# Plan: link the X-ray lattice constant to the optical hole splitting

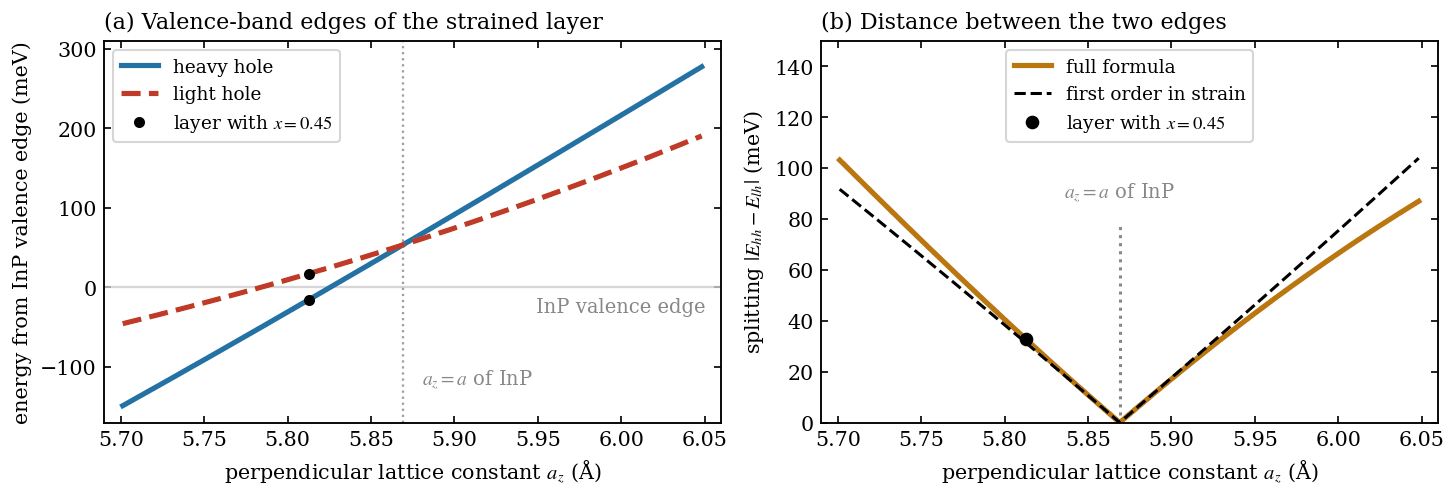

**Aim.** X-ray diffraction gives $a_z$, the lattice constant along the growth direction. Optical spectroscopy gives the energy between the heavy-hole and light-hole edges. For an InAs–AlAs alloy layer strained to fit InP, the model in panel (b) ties one to the other. We propose to test that tie.

**Why the splitting.** The model's absolute band line-up can be wrong by 0.1 eV or more, which would slide both lines in panel (a) up or down together. Their separation would survive.

**Samples.** Grow layers with $a_z$ near 5.83 and 5.91 Å, each in two thicknesses, 15 and 25 nm; the estimated limit for coherent growth is just above 30 nm. Read the orange curve at both positions: the splittings are nearly equal, but panel (a) shows which hole lies on top in each. Here the dashed first-order line still follows the full curve closely, so the test is mainly of the linear response to strain.

**Measurements**

1. Determine $a_z$ to 0.001 Å. The left arm falls by about 40 meV between 5.80 Å and its foot, 0.07 Å away, so this uncertainty costs only 0.6 meV. Check the in-plane lattice constant too, to exclude relaxation.
2. Record photoreflectance, which detects transitions within the layer; emission may involve electrons in the InP. At normal incidence the heavy-hole transition should be the stronger, which identifies the order.

**Calculation needed first.** The curves omit confinement. At 5.83 Å both hole edges lie within 30 meV of InP's, so the uncertain line-up decides whether the layer confines holes at all. Compute both thicknesses for a range of line-ups. Those that reproduce the measured thickness dependence give the correction and its uncertainty.

**Decision.** If the corrected splittings fall on the curve within that uncertainty, $a_z$ can predict the splitting in this range. If both positions miss by the same factor, revise the shear deformation potential; the elastic constants barely matter, because the measured lattice constants already fix the distortion. If they miss in opposite directions, re-examine the confinement correction first.

The run behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
